Third-order distortion of an edge-cooled reticle

PROBLEM

A long free plate of thickness d and width 2b absorbs a uniform power q per unit area on its front face. Heat leaves through its two long edges and nowhere else. Find the displacement of the pattern across the width. Show that it consists of a linear magnification and the cubic term

u₃ = −(1+ν) α q x³/(6 k d),

and find what remains of it in the overlay after a linear correction.

PREMISES AND CONVENTIONS

Coordinates. x runs across the width, −b ≤ x ≤ b. y runs along the length. z runs through the thickness, −d/2 ≤ z ≤ d/2, and the patterned front face is z = d/2. The displacements along x, y, z are u, v, w. Outward displacement at positive x is positive.

Temperature. T is the rise above a uniform reference temperature at which the plate is stress-free and the pattern is undistorted. The state is steady and does not vary along y.

Material. The plate is homogeneous and isotropic, with constant thermal conductivity k, expansion coefficient α, Young's modulus E and Poisson ratio ν. Strains are small and Hooke's law holds. Films on the plate are left out.

Heat flow. The flux q enters at z = d/2, and the back face z = −d/2 is insulated. Each long edge gives up heat at a flux density that is uniform over its thickness. The thickness-averaged temperature rise at both edges is Θₑ.

Mechanics. No external force acts on the plate: gravity and clamping are left out. "Long" means that the section considered is far enough from the ends for Saint-Venant's principle to apply. End loads with zero resultant force and zero resultant moment may then be ignored there.

SOLUTION

Step 1. Temperature averaged through the thickness

Let Θ(x) be the average of T over z. Consider a strip of the plate between x and x + dx, of unit length in y. It receives the power q dx through its front face. Conduction along x carries −k d Θ′(x) into it and −k d Θ′(x+dx) out of it. In the steady state the gain and loss balance, so

k d Θ″ + q = 0.

The two edges have the same mean temperature, so Θ is even in x. Two integrations with Θ(±b) = Θₑ give

Θ(x) = Θₑ + q (b² − x²)/(2 k d).   (1)

The heat leaving at x = b is −k d Θ′(b) = q b per unit length. This equals the power absorbed by half the width, as the energy balance requires.

Step 2. Temperature through the thickness

The pattern lies on the heated face, so the variation with z has to be kept. Write

T(x,z) = Θ(x) + g(z),

where g has zero average over the thickness. There is no heat source inside the plate, so T obeys Laplace's equation:

∂²T/∂x² + ∂²T/∂z² = Θ″ + g″ = 0.   (2)

Hence g″ = q/(k d). The insulated back face requires g′(−d/2) = 0, which gives g′ = q (z + d/2)/(k d). At the front face this becomes g′(d/2) = q/k, which is the required incoming flux. One more integration, with the constant fixed by the zero average, gives

g(z) = [q/(2 k d)] [(z + d/2)² − d²/3].   (3)

The constant follows because the average of (z + d/2)² over the thickness is d²/3.

The function g does not depend on x, so the flux through each long edge is uniform over the thickness, as stated in the premises. All thermal conditions are therefore met. The steady conduction problem with these fluxes fixes T up to a constant, and Θₑ fixes that constant.

Step 3. A stress state that leaves the sides free

Try a state in which σyy is the one nonzero stress component, and in which the strain along the plate is linear in z:

εyy = A + κ z.

Here A is a uniform extension and κ describes uniform bending along the length. Hooke's law for this component, εyy = αT + σyy/E, gives

σyy = E (A + κ z − αT).   (4)

This stress does not depend on y, so the equilibrium equations without body force are satisfied. The front face, the back face and the long edges carry no traction, because every component that acts on them is zero.

The constants A and κ follow from the free ends. The total force on a cross-section must vanish:

∫∫ σyy dx dz = 0, hence A = α × (average of T over the section).

The average of g is zero, and the average of b² − x² over the width is 2b²/3. Therefore

A = α [Θₑ + q b²/(3 k d)].   (5)

The bending moment ∫∫ z σyy dx dz must vanish too. The terms in A and Θ drop out because they are multiplied by the integral of z, which is zero. What is left is

κ d³/12 = α ∫ z g dz.

In (3), the part of the square bracket that is odd in z is d·z. Hence

∫ z g dz = [q/(2 k d)] · d · d³/12 = q d³/(24 k),

κ = α q/(2 k).   (6)

The remaining bending moment, ∫∫ x σyy dx dz, vanishes because σyy is even in x. There is no shear stress, so the section carries no shear force and no torque. The end loads in (4) thus have zero resultants, and Saint-Venant's principle allows them to be ignored at the section considered.

Step 4. Strain across the width

With σxx = σzz = 0, Hooke's law gives

εxx = εzz = αT − ν σyy/E.

Inserting (4),

εxx = (1+ν) αT − ν (A + κ z).   (7)

The factor 1+ν has two sources. Local thermal expansion contributes αT. The stress σyy, which holds the longitudinal strain to the form A + κ z, contributes a further ναT through the Poisson effect.

Now separate the part of (7) that depends on x. Let Θ₀ = Θ(0) = Θₑ + q b²/(2 k d), and define

m(z) = (1+ν) α [Θ₀ + g(z)] − ν (A + κ z).   (8)

Then, by (1),

εxx = m(z) − (1+ν) α q x²/(2 k d).   (9)

Step 5. Displacement, and proof that the strains fit together

Measure u from the centre line, so that u = 0 at x = 0. Integrating εxx = ∂u/∂x from 0 to x gives

u(x,z) = m(z) x − (1+ν) α q x³/(6 k d).   (10)

It remains to show that v and w exist with the strains already found. For the length direction take

v = (A + κ z) y,

which has ∂v/∂y = εyy.

The shear strain in the xz plane must vanish, so ∂w/∂x = −∂u/∂z = −m′(z) x. The shear strain in the yz plane must vanish, so ∂w/∂y = −∂v/∂z = −κ y. Integration gives

w = −m′(z) x²/2 − κ y²/2 + H(z),

with a function H still to be found. The shear strain in the xy plane is zero because u does not depend on y and v does not depend on x.

The last condition is ∂w/∂z = εzz. Its left side is

−m″(z) x²/2 + H′(z).

From (8) and (2), m″ = (1+ν) α g″ = (1+ν) α q/(k d). The left side is therefore

H′(z) − (1+ν) α q x²/(2 k d).

The right side equals (9), because εzz = εxx. The terms in x² agree, and the condition reduces to H′(z) = m(z), which is solved by integrating m from 0 to z. The displacements therefore exist.

The agreement of the x² terms rests on Θ″ + g″ = 0, that is, on heat conduction without internal sources. No assumption that d is small compared with b has been used.

For given loads, linear elasticity with positive strain energy fixes the strains uniquely. The constructed state is therefore the solution for the end loads in (4), and by Saint-Venant's principle it describes the free plate away from its ends.

Step 6. The magnification and the cubic term

Equation (10) has the form u = m x + u₃, with

u₃ = −(1+ν) α q x³/(6 k d).   (11)

The cubic term is the same at every depth z. The temperature difference between front and back changes m, but not u₃. The edge temperature Θₑ and the plate width also enter m alone.

On the patterned face, (3) gives g(d/2) = q d/(3 k), and (6) gives κ d/2 = α q d/(4 k). Substitution in (8), together with (5), yields

m(d/2) = αΘₑ + [α q/(k d)] [(1+ν) b²/2 − ν b²/3 + (1+ν) d²/3 − ν d²/4],

and, after collecting terms,

m(d/2) = αΘₑ + [α q/(k d)] [(3+ν) b²/6 + (4+ν) d²/12].   (12)

Along the length, the displacement v = (A + κ d/2) y on the patterned face is purely linear.

For positive α and q, u₃ is negative at positive x and positive at negative x. It points towards the centre line on both sides. The reason is visible in (9): the plate is hottest at the centre, so the local expansion falls towards the edges.

Step 7. What remains after a linear overlay correction

Let the pattern occupy −a ≤ x ≤ a, with a ≤ b. Suppose the overlay correction subtracts the straight line p₀ + p₁x that fits u best in the least-squares sense, with equal weight at every x in the pattern. Write u₃ = c x³, where

c = −(1+ν) α q/(6 k d).

The displacement is odd in x and the interval is symmetric, so p₀ = 0. The best slope makes the residual orthogonal to x:

∫ x (m x + c x³ − p₁ x) dx = 0, taken from −a to a.

The integrals of x² and x⁴ are 2a³/3 and 2a⁵/5. Hence

p₁ = m + (3/5) c a².

The residual on the reticle is

r(x) = c (x³ − (3/5) a² x).   (13)

The magnification m has disappeared from it. Thus the residual does not depend on Θₑ or b, and a correction of the linear scale cannot remove it.

To find the largest residual, set r′ = 0. This gives x = ±a/√5, where |r| = 2|c|a³/(5√5). At the pattern edges x = ±a the magnitude is

|r(a)| = (2/5) |c| a³,   (14)

which is larger by the factor √5. It is therefore the maximum.

The mean square over the pattern is

c² a⁶ (1/7 − 6/25 + 3/25) = (4/175) c² a⁶,

so the root-mean-square residual is

r_rms = 2 |c| a³/(5√7).   (15)

For an ideal projection with reduction N, a displacement on the reticle appears on the wafer divided by N. The residuals (14) and (15) are divided by the same factor.

NUMERICAL ILLUSTRATION

Take an EUV reticle of thickness d = 6.35 mm, idealised as a long strip cooled at its two long edges. The half-width is b = 76 mm, the half-width of the pattern is a = 52 mm, and the reduction is N = 4. The mean edge temperature equals the reference temperature, so Θₑ = 0.

The following constants are assumed for a model low-expansion titania-silica glass:

α = 10 nm/(m K)
k = 1.3 W/(m K)
ν = 0.17

The absorbed power is assumed to be q = 50 W/m². The results below belong to this model.

Temperature. By (1), the thickness-averaged temperature at the centre exceeds that at the edges by

q b²/(2 k d) = 17.5 K.

Magnification. By (12), the linear term on the patterned face at x = a is

m a = 9.66 nm.

Cubic term. By (11), at x = a,

u₃(a) = −(1 + 0.17) α q a³/(6 k d) = −1.66 nm.

The negative sign means that this part of the displacement points towards the centre line.

The plot below shows the cubic term u₃ and the residual r of (13) across the pattern, for q = 50 W/m², a = 52 mm and the other constants above. The best linear correction lowers the magnitude at the pattern edges from 1.66 nm to 0.664 nm. The residual it leaves points outwards in the inner part of the pattern and towards the centre line near the edges, where it is largest.

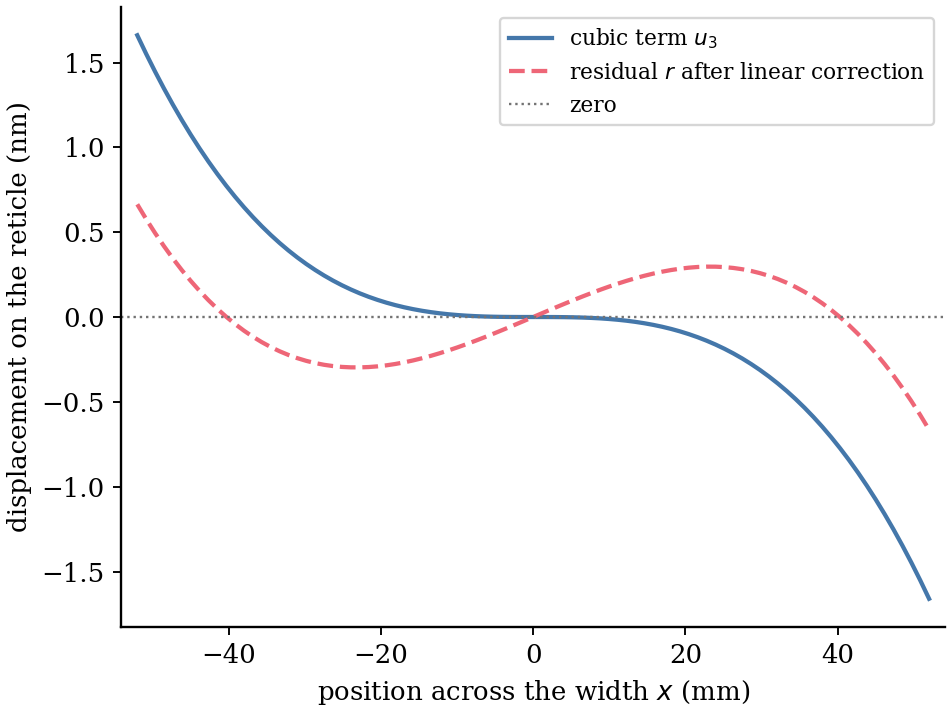

Residual after linear correction. By (14) and (15), and with division by N for the wafer:

Largest magnitude on the reticle: 0.664 nm
Largest magnitude on the wafer: 0.166 nm
Root mean square on the reticle: 0.251 nm
Root mean square on the wafer: 0.0628 nm

ANSWER

The displacement across the width is u = m x − (1+ν) α q x³/(6 k d), with m on the patterned face given by (12). In the model reticle, the cubic term leaves a largest overlay contribution of 0.166 nm on the wafer after the best linear correction.